# The assumption $S=1$ in the logarithmic derivative of a separable pseudopotential

**Problem.** The logarithmic derivative of a separable pseudopotential can be built from solutions of local, inhomogeneous radial equations. The construction assumes that the overlap operator $S$ is the identity.

(a) Show where this assumption enters. (b) Drop it and derive the first correction. (c) Bound the remainder. (d) Evaluate the correction for a two-projector model of a Ti d channel. (e) Find the resulting shift of the bound d level.

## Conventions

Hartree atomic units are used, and $u(r)$ is $r$ times the radial function. The radial equation is

$$\Big(h+\sum_{ij}|\beta_i\rangle D_{ij}\langle\beta_j|\Big)u=\varepsilon S u,\qquad h=-\frac12\frac{d^2}{dr^2}+\frac{\ell(\ell+1)}{2r^2}+V_{\rm loc}(r). \tag{1}$$

The local potential is real and bounded, and its value at infinity is the zero of energy. The matrix $D$ is real, symmetric and independent of $\varepsilon$. A function is called regular if it vanishes at the origin at least as fast as $r^{\ell+1}$. The $N$ projectors $\beta_i$ are real and regular, and they vanish for $r\ge R$. Brackets denote integrals from $0$ to $R$, and the logarithmic derivative is $L=u'(R)/u(R)$.

For real regular functions $f$ and $g$, two integrations by parts give Green's identity,

$$\langle f|(h-\varepsilon)g\rangle-\langle g|(h-\varepsilon)f\rangle=-\tfrac12\,[fg'-gf']_{r=R}. \tag{2}$$

## (a) Where the assumption enters

Define the projections $p_i=\langle\beta_i|u\rangle$. With $S=1$, equation (1) becomes

$$(h-\varepsilon)u=-\sum_i\beta_i\,(Dp)_i. \tag{3}$$

**This is the step that uses the assumption.** The whole term $\varepsilon Su$ has gone into the local operator $h-\varepsilon$, and none of it is left in the source.

Let $w_0$ and $w_j$ be regular solutions of

$$(h-\varepsilon)w_0=0,\qquad (h-\varepsilon)w_j=\beta_j .$$

Adding a multiple of $w_0$ to $w_j$ leaves its equation unchanged. At energies where $w_0(R)\neq0$ we may therefore fix $w_0(R)=1$ and $w_j(R)=0$. By (3), $u+\sum_j(Dp)_jw_j$ is a regular homogeneous solution and hence a multiple of $w_0$. With the normalisation $u(R)=1$,

$$u=w_0+\sum_ja_jw_j,\qquad a=-Dp .$$

Projecting on $\beta_i$ gives $p=b+Ma$, where $b_i=\langle\beta_i|w_0\rangle$ and $M_{ij}=\langle\beta_i|w_j\rangle$. Eliminating $p$ or $a$, with $\det(1+MD)\ne0$, yields

$$(1+DM)\,a=-Db,\qquad p=(1+MD)^{-1}b. \tag{4}$$

For a single projector $\chi$ of strength $E$ this reads

$$u=w_0-w_1\,\frac{E\langle\chi|w_0\rangle}{1+E\langle\chi|w_1\rangle}.$$

Identity (2) applied to $w_i$ and $w_j$ shows that $M$ is symmetric. Applied to $w_0$ and $w_j$, it gives $w_j'(R)=-2b_j$. With $L_0=w_0'(R)$, the logarithmic derivative is

$$L=L_0-2b^{T}a=L_0+2b^{T}Dp. \tag{5}$$

## (b) The first correction

Take an overlap operator of the ultrasoft form,

$$S=1+\sum_{ij}|\beta_i\rangle Q_{ij}\langle\beta_j|,$$

with $Q$ real, symmetric and positive definite. Keep $h$, the projectors and $D$ fixed, and mark the new solution by a tilde, with $\tilde u(R)=1$. The extra part of $\varepsilon S\tilde u$ joins the source:

$$(h-\varepsilon)\tilde u=-\sum_i\beta_i\,\big[(D-\varepsilon Q)\tilde p\,\big]_i. \tag{6}$$

The functions $w_0$ and $w_j$ are unchanged, and so are $b$ and $M$. Equations (4) and (5) thus carry over with $D$ replaced by $D-\varepsilon Q$.

To isolate the change $\Delta L=\tilde L-L$, put $f=u$ and $g=\tilde u$ in (2). By (3) and (6) the left side is

$$-p^{T}(D-\varepsilon Q)\tilde p+\tilde p^{T}Dp=\varepsilon\,p^{T}Q\tilde p,$$

because $D$ is symmetric. The right side is $-\Delta L/2$, so $\Delta L=-2\varepsilon\,p^TQ\tilde p$.

The new projections obey $(1+MD-\varepsilon MQ)\tilde p=b$. Multiplication by $(1+MD)^{-1}$ turns this into $(1-\varepsilon GQ)\tilde p=p$, where $G=(1+MD)^{-1}M$. Where $1-\varepsilon GQ$ is invertible, the full change is

$$\Delta L=-2\varepsilon\,p^{T}Q\,(1-\varepsilon GQ)^{-1}p. \tag{7}$$

Its term of first order in $Q$ is

$$\boxed{\;\delta_1=-2\varepsilon\,p^{T}Qp\;} \tag{8}$$

Here $p^TQp=\langle u|(S-1)u\rangle$ is the norm that the overlap operator adds to the uncorrected solution. It is positive for $p\neq0$, so $\delta_1$ raises $L$ at negative energies and lowers it at positive energies. At $\varepsilon=0$ the two problems coincide.

## (c) The remainder

Expanding the inverse in (7) gives the next term, $\delta_2=-2\varepsilon^2p^TQGQp$. To bound all higher terms together, note that $G=M(1+DM)^{-1}=G^T$. The matrix $K=\varepsilon Q^{1/2}GQ^{1/2}$ is therefore symmetric, with real eigenvalues $\mu_n$. Let $y_n$ be the components of $Q^{1/2}p$ along its orthonormal eigenvectors. Then

$$\delta_1=-2\varepsilon\sum_ny_n^2,\qquad \Delta L=-2\varepsilon\sum_n\frac{y_n^2}{1-\mu_n}. \tag{9}$$

Define $\rho=\max_n|\mu_n|$, which is also the spectral radius of $\varepsilon GQ$. For $\rho<1$ the series in $Q$ converges. Each factor $1/(1-\mu_n)$ then differs from 1 by at most $\rho/(1-\rho)$, and the weights $y_n^2$ are non-negative. Hence, for $\delta_1\ne0$,

$$\left|\frac{\Delta L}{\delta_1}-1\right|\le\frac{\rho}{1-\rho}. \tag{10}$$

## (d) Size in a two-projector model of the Ti d channel

Set $\ell=2$ and $N=2$. All parameters of the model are assumed, so the results belong to the model and not to titanium itself. The radius is $R=2$ bohr. The local potential is $V_0=-1$ hartree inside $R$ and zero outside. The matrices are

$$D=\begin{pmatrix}−2&−0.5\\ −0.5&1\end{pmatrix}\ \text{hartree},\qquad Q=\begin{pmatrix}0.3&0.05\\ 0.05&0.1\end{pmatrix}.$$

For $r<R$ the assumed projectors are

$$\beta_i(r)=\sqrt{\frac{2}{R^3}}\;\frac{r\,j_2(q_ir)}{j_3(q_iR)},$$

where $j_\ell$ is a spherical Bessel function, and $q_1R=5.763$ and $q_2R=9.095$ are the first two positive zeros of $j_2$.

These projectors are orthonormal and have the end slopes $\beta_i'(R)=-q_i\sqrt{2/R}$. Inside $R$ they satisfy $h\beta_i=e_i\beta_i$ with $e_i=V_0+q_i^2/2$, so that $e_1=3.152$ and $e_2=9.340$ hartree. It follows that $w_i=\beta_i/(e_i-\varepsilon)$, which vanishes at $R$ as required. The homogeneous solution is $w_0\propto r\,j_2(kr)$ with $k=\sqrt{2(\varepsilon-V_0)}$. Using $b_i=-w_i'(R)/2$, we obtain

$$M_{ij}=\frac{\delta_{ij}}{e_i-\varepsilon},\qquad b_i=\frac{q_i}{\sqrt{2R}\,(e_i-\varepsilon)},\qquad L_0=k\,\frac{j_1(kR)}{j_2(kR)}-\frac2R .$$

Equations (4), (5), (7), (8) and (10) give the following values, with $\varepsilon$ in hartree and $L$, $\delta_1$ and $\Delta L$ in inverse bohr.

| $\varepsilon$ | $L$ | $\delta_1$ | $\Delta L$ | $\lvert\Delta L/\delta_1-1\rvert$ | $\rho/(1-\rho)$ |
|---|---|---|---|---|---|
| −0.5 | -0.505 | 0.301 | 0.275 | 0.0851 | 0.1038 |
| −0.2 | -1.283 | 0.179 | 0.171 | 0.0438 | 0.0483 |
| 0.2 | -3.009 | -0.361 | -0.386 | 0.0704 | 0.0707 |
| 0.5 | -5.644 | -1.951 | -2.580 | 0.3223 | 0.3229 |

The magnitude of the first correction is 14 % of $|L|$ at $\varepsilon=-0.2$ hartree and 35 % at $\varepsilon=0.5$ hartree. The bound (10) holds in every row.

In this model $G=[\operatorname{diag}(e_1,e_2)+D-\varepsilon]^{-1}$, which is positive definite below 1.13 hartree. In that range the $\mu_n$ have the sign of $\varepsilon$. By (9), $\delta_1$ therefore overestimates the size of the change in the first two rows and underestimates it in the last two.

How closely does the first correction follow the full change as the energy varies? The plot shows $\Delta L$, $\delta_1$ and $\delta_1+\delta_2$ from $\varepsilon=-0.5$ to $0.5$ hartree, with $R$, $V_0$, $D$ and $Q$ fixed at the values above. The curves pass through zero together at $\varepsilon=0$, and on either side $\Delta L$ lies below $\delta_1$, by a gap that stays small at negative energies, widens quickly at positive ones and is mostly closed by $\delta_2$.

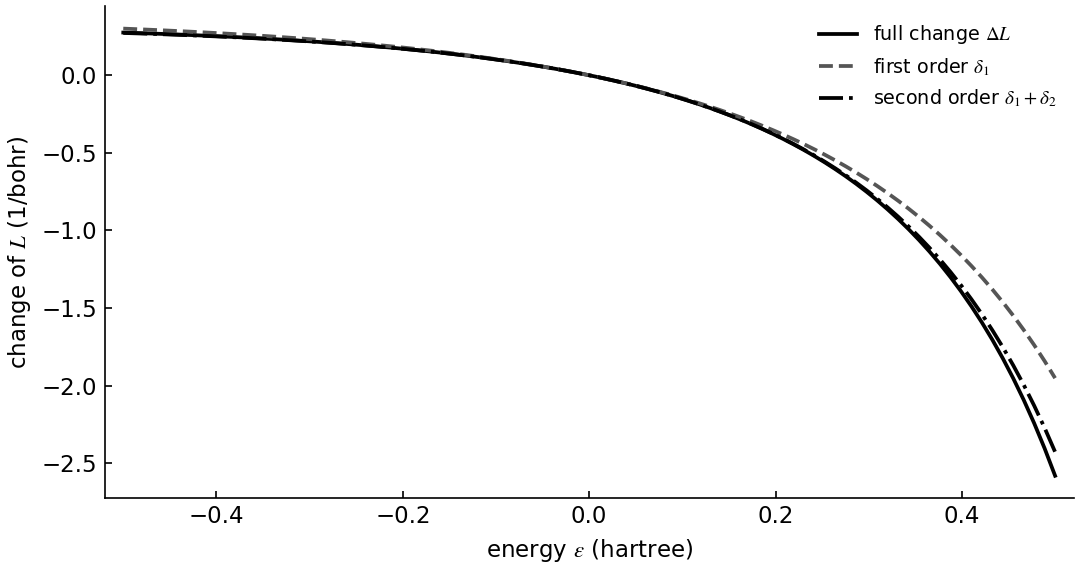

As $\varepsilon$ rises from zero, $\rho$ reaches 1 at the lowest root of

$$\det\big[\operatorname{diag}(e_1,e_2)+D-\varepsilon(1+Q)\big]=0,$$

which is $\varepsilon=0.862$ hartree. There $\Delta L$ has a pole and the series stops converging.

## (e) Shift of the bound level

For $\varepsilon<0$, put $\kappa=\sqrt{-2\varepsilon}$ and $z=\kappa R$. The decaying solution outside $R$ and its logarithmic derivative at $R$ are

$$u\propto e^{-\kappa r}\Big(1+\frac{3}{\kappa r}+\frac{3}{\kappa^2r^2}\Big),\qquad L_{\rm out}=-\kappa-\frac{3z+6}{R\,(z^2+3z+3)}.$$

The matching condition $L=L_{\rm out}$ gives a level at $\varepsilon_b=-0.2167$ hartree.

Apply (2) to two solutions of (3) at neighbouring energies, for which the projector terms cancel. Apply the same integration by parts to the exterior. With $u(R)=1$ the results are

$$\frac{dL}{d\varepsilon}=-2\int_0^Ru^2\,dr,\qquad \frac{dL_{\rm out}}{d\varepsilon}=2\int_R^\infty u^2\,dr .$$

Linearising $L+\delta_1=L_{\rm out}$ about $\varepsilon_b$ gives $\delta_1-2\mathcal N\,\delta\varepsilon=0$, where $\mathcal N=\int_0^\infty u^2\,dr$. Thus

$$\boxed{\;\delta\varepsilon=-\varepsilon_b\,\frac{p^TQp}{\mathcal N}\;}$$

At $\varepsilon_b$ the model has $p^TQp=0.436$ bohr and $\mathcal N=1.98$ bohr. To first order the level rises by 0.0478 hartree, or 1.30 eV.

Solving $L+\Delta L=L_{\rm out}$ with the full expression (7) puts the level at -0.1778 hartree, a rise of 1.06 eV. The first-order shift exceeds this by 23 %.